\section*{Centre points and total quadratic curvature: limits and scaling}

A polysilicon LPCVD rate is measured against temperature and silane flow. The runs form a two-level factorial with replicated centre runs. Code each factor so that its low, centre and high settings are $-1$, $0$, $+1$. For $k$ factors the second-order model is
\begin{equation}
y=\beta_0+\sum_i\beta_i x_i+\sum_{i<j}\beta_{ij}x_ix_j+\sum_i\beta_{ii}x_i^2+e ,
\end{equation}
with independent normal errors $e$ of mean zero and variance $\sigma^2$. Let $\bar y_F$ be the mean of $n_F$ runs spread equally over all $2^k$ corners, and $\bar y_C$ the mean of $n_C$ centre runs.

\textbf{Predict.} Which coefficients survive in the expectation of $\bar y_F-\bar y_C$?

Over the corners, $x_i$ and $x_ix_j$ average to zero, while $x_i^2=1$. At the centre $\beta_0$ alone remains. Hence
\begin{equation}
D\equiv E[\bar y_F-\bar y_C]=\sum_i\beta_{ii}\equiv B .
\end{equation}
The test therefore addresses the sum $B$. Coefficients of opposite sign can cancel in it.

\section*{The sum of squares and its scale}

The contrast has weights $1/n_F$ on factorial runs and $-1/n_C$ on centre runs. The squared weights add to $1/n_F+1/n_C$. Dividing the squared contrast by this sum gives the one-degree-of-freedom sum of squares
\begin{equation}
SS=m(\bar y_F-\bar y_C)^2,\qquad m=\frac{n_Fn_C}{n_F+n_C}.
\end{equation}
The contrast has variance $\sigma^2/m$, so
\begin{equation}
E[SS]=\sigma^2(1+\delta^2),\qquad \delta=\frac{\sqrt m\,|D|}{\sigma}.
\end{equation}

Coded factors have no dimension, so every $\beta$, $D$ and $\sigma$ is a rate, and $SS$ is a rate squared. The signal $\delta$ is dimensionless.

If $\sigma$ is unknown and $n_C\ge2$, the sample variance $s_C^2$ of the centre runs estimates $\sigma^2$ independently of both means. When $D=0$, $SS/s_C^2$ follows the $F$ distribution with $1$ and $n_C-1$ degrees of freedom. Below, $\sigma$ is taken as known, and curvature is declared when $SS/\sigma^2>z^2$, where $z$ is the two-sided normal critical value.

\section*{Run numbers}

\textbf{Predict.} With $n_F$ fixed, does $\delta$ grow without bound as centre runs are added?

Expand $m$ on either side:
\begin{equation}
m=n_C\left(1-\frac{n_C}{n_F}+\cdots\right)\ (n_C\ll n_F),\qquad
m=n_F\left(1-\frac{n_F}{n_C}+\cdots\right)\ (n_C\gg n_F).
\end{equation}
The answer is no: $m$ saturates at $n_F$. The leading forms cross at $n_C=n_F$, where $m=n_F/2$. Exchanging the labels gives the regimes of $n_F$ at fixed $n_C$.

\section*{Signal to noise}

With $\Phi$ and $\varphi$ the standard normal distribution function and density, the detection probability is
\begin{equation}
P=\Phi(\delta-z)+\Phi(-\delta-z).
\end{equation}

\textbf{Predict.} Is the first gain in $P$ linear or quadratic in $\delta$?

$P$ is even in $\delta$, so the gain is quadratic. Since $\varphi'(v)=-v\varphi(v)$, a weak signal gives
\begin{equation}
P=\alpha+z\varphi(z)\,\delta^2+O(\delta^4),
\end{equation}
where $\alpha=2\Phi(-z)$. For a strong signal put $v=\delta-z$. Integrating the normal tail by parts gives
\begin{equation}
1-P=\frac{\varphi(v)}{v}\left(1-\frac1{v^2}+\cdots\right).
\end{equation}
At $\delta=z$, between the two regimes, $P=\tfrac12+\Phi(-2z)$. Lowering $\sigma$ at fixed $D$ and $m$ moves the design from the weak to the strong regime.

\section*{A rate model for the two factors}

Take as an assumed model an Arrhenius factor times a saturating flow factor:
\begin{equation}
r=R_0\exp\left[\epsilon\left(1-\frac{T_0}{T}\right)\right]\frac{Q\,(Q_0+Q_s)}{Q_0\,(Q+Q_s)},\qquad \epsilon=\frac{E_a}{k_BT_0}.
\end{equation}
Here $R_0$ is the rate at the centre $(T_0,Q_0)$, $E_a$ the activation energy and $Q_s$ the saturation flow. Write $T=T_0(1+tx_1)$, $Q=Q_0(1+wx_2)$ and $p=Q_s/Q_0$. Then $D/R_0$ depends on the four pure numbers $\epsilon,t,w,p$.

\textbf{Predict.} What signs do the two pure quadratic coefficients have when $\epsilon>2$?

Taylor expansion about the centre gives
\begin{equation}
\frac{\beta_{11}}{R_0}=\frac{\epsilon(\epsilon-2)}2\,t^2\equiv at^2,\qquad
\frac{\beta_{22}}{R_0}=-\frac{p}{(1+p)^2}\,w^2\equiv-cw^2 .
\end{equation}
Temperature curves the rate upwards and flow curves it downwards. The regimes are:

\begin{center}
\begin{tabular}{llll}
Quantity & Small side & Large side & Crossover\\ \hline
$a(\epsilon)$ & $-\epsilon(1-\epsilon/2)$ & $(\epsilon^2/2)(1-2/\epsilon)$ & $\epsilon=2$\\
$c(p)$ & $p(1-2p+\cdots)$ & $p^{-1}(1-2/p+\cdots)$ & $p=1$\\
$B/R_0$ in $t$ & $-cw^2(1-at^2/cw^2)$ & $at^2(1-cw^2/at^2)$ & $t=w\sqrt{c/a}$
\end{tabular}
\end{center}

The last row assumes $\epsilon>2$. Read at fixed $t$, it gives the regimes of $w$ in reverse order, with crossover $w=t\sqrt{a/c}$. At either crossover $B=0$ although neither coefficient vanishes.

\section*{Widening the ranges}

Multiply both half-ranges by $s$. The corner average removes odd powers, so
\begin{equation}
\frac{D(s)}{R_0}=(at^2-cw^2)s^2+b_4s^4+O(s^6),
\end{equation}
\begin{equation}
b_4=\left(\frac{\epsilon^4}{24}-\frac{\epsilon^3}{2}+\frac{3\epsilon^2}{2}-\epsilon\right)t^4-\frac{p\,w^4}{(1+p)^4}-ac\,t^2w^2 .
\end{equation}
The three terms come from the fourth-order temperature term, the fourth-order flow term and the product of the two quadratic terms.

\textbf{Predict.} Doubling both run numbers multiplies $\delta$ by $\sqrt2$. What range factor does the same?

At leading order $\delta\propto s^2$, so $s=2^{1/4}$, or 1.19.

\section*{Numbers for the LPCVD design}

The centre temperature is 893 K, with half-range 15 K. The flow half-range is the fraction $w=0.3$ of the centre flow. There are 4 factorial and 4 centre runs, tested at $\alpha=0.05$, so $z=1.96$. The assumed parameters are $E_a=1.7$ eV, $p=0.5$, $R_0=0.2$ nm/s and $\sigma=0.005$ nm/s. All results below belong to this model.

The sum $B$ passes through zero at a temperature half-range of 8.48 K, where the upward temperature part cancels the downward flow part although neither vanishes. Plotted against the temperature half-range are the two pure quadratic coefficients and their sum, as percentages of $R_0$. The centre temperature of 893 K, $w=0.3$, $E_a=1.7$ eV and $p=0.5$ are held fixed.

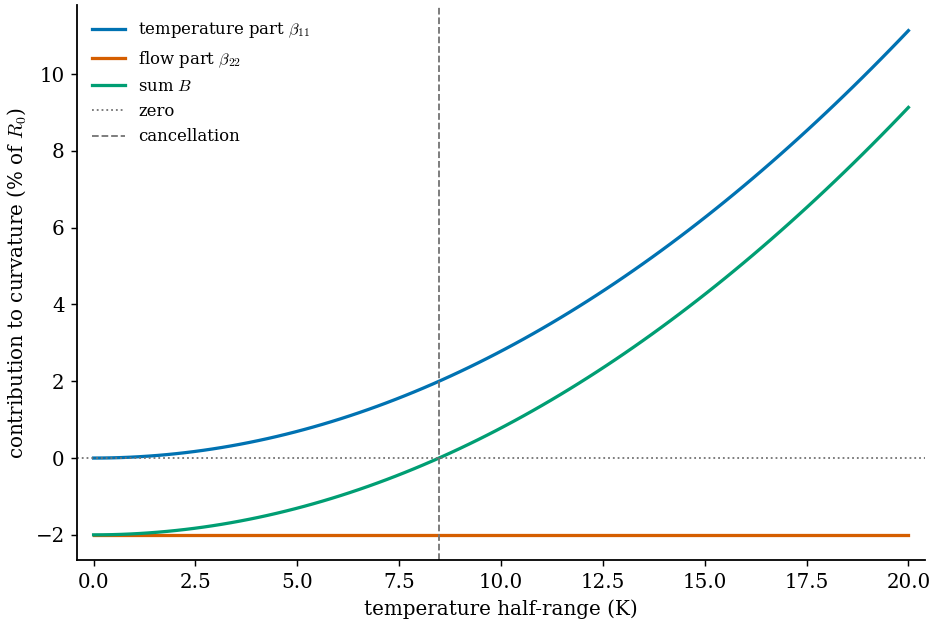

\begin{itemize}
\item \textbf{Curvature.} With $\epsilon=22.1$, the temperature and flow parts are 6.26\,\% and −2\,\% of $R_0$. Their sum is 4.26\,\%.
\item \textbf{Cancellation.} At this flow range, $B$ vanishes for a temperature half-range of 8.48 K.
\item \textbf{Leading correction.} Adding $b_4$ changes the sum to 4.10\,\%. The full rate law gives 4.09\,\%, or $D=0.00818$ nm/s.
\item \textbf{Detection.} The full $D$ gives $\delta=2.31$ and $P=0.638$. As $n_C\to\infty$, these tend to 3.27 and 0.905.
\end{itemize}

\textbf{Predict.} How many centre runs bring this design to $\delta=z$?

Setting $m=m_*=(z\sigma/D)^2$ and solving for $n_C$ gives
\begin{equation}
n_C^*=\frac{m_*n_F}{n_F-m_*}=2.24,\qquad m_*<n_F ,
\end{equation}
which is below the planned number. With the planned runs, the range factor at $\delta=z$ is 0.902 from the $s^2$ term and 0.917 from the full rate law.

The $s^2$ and $s^4$ terms would be equal in size at $s=5.11$. The low flow setting reaches zero earlier, at $s=1/w=3.33$. Throughout the range of positive flow, the quartic term is therefore smaller in size than the quadratic one.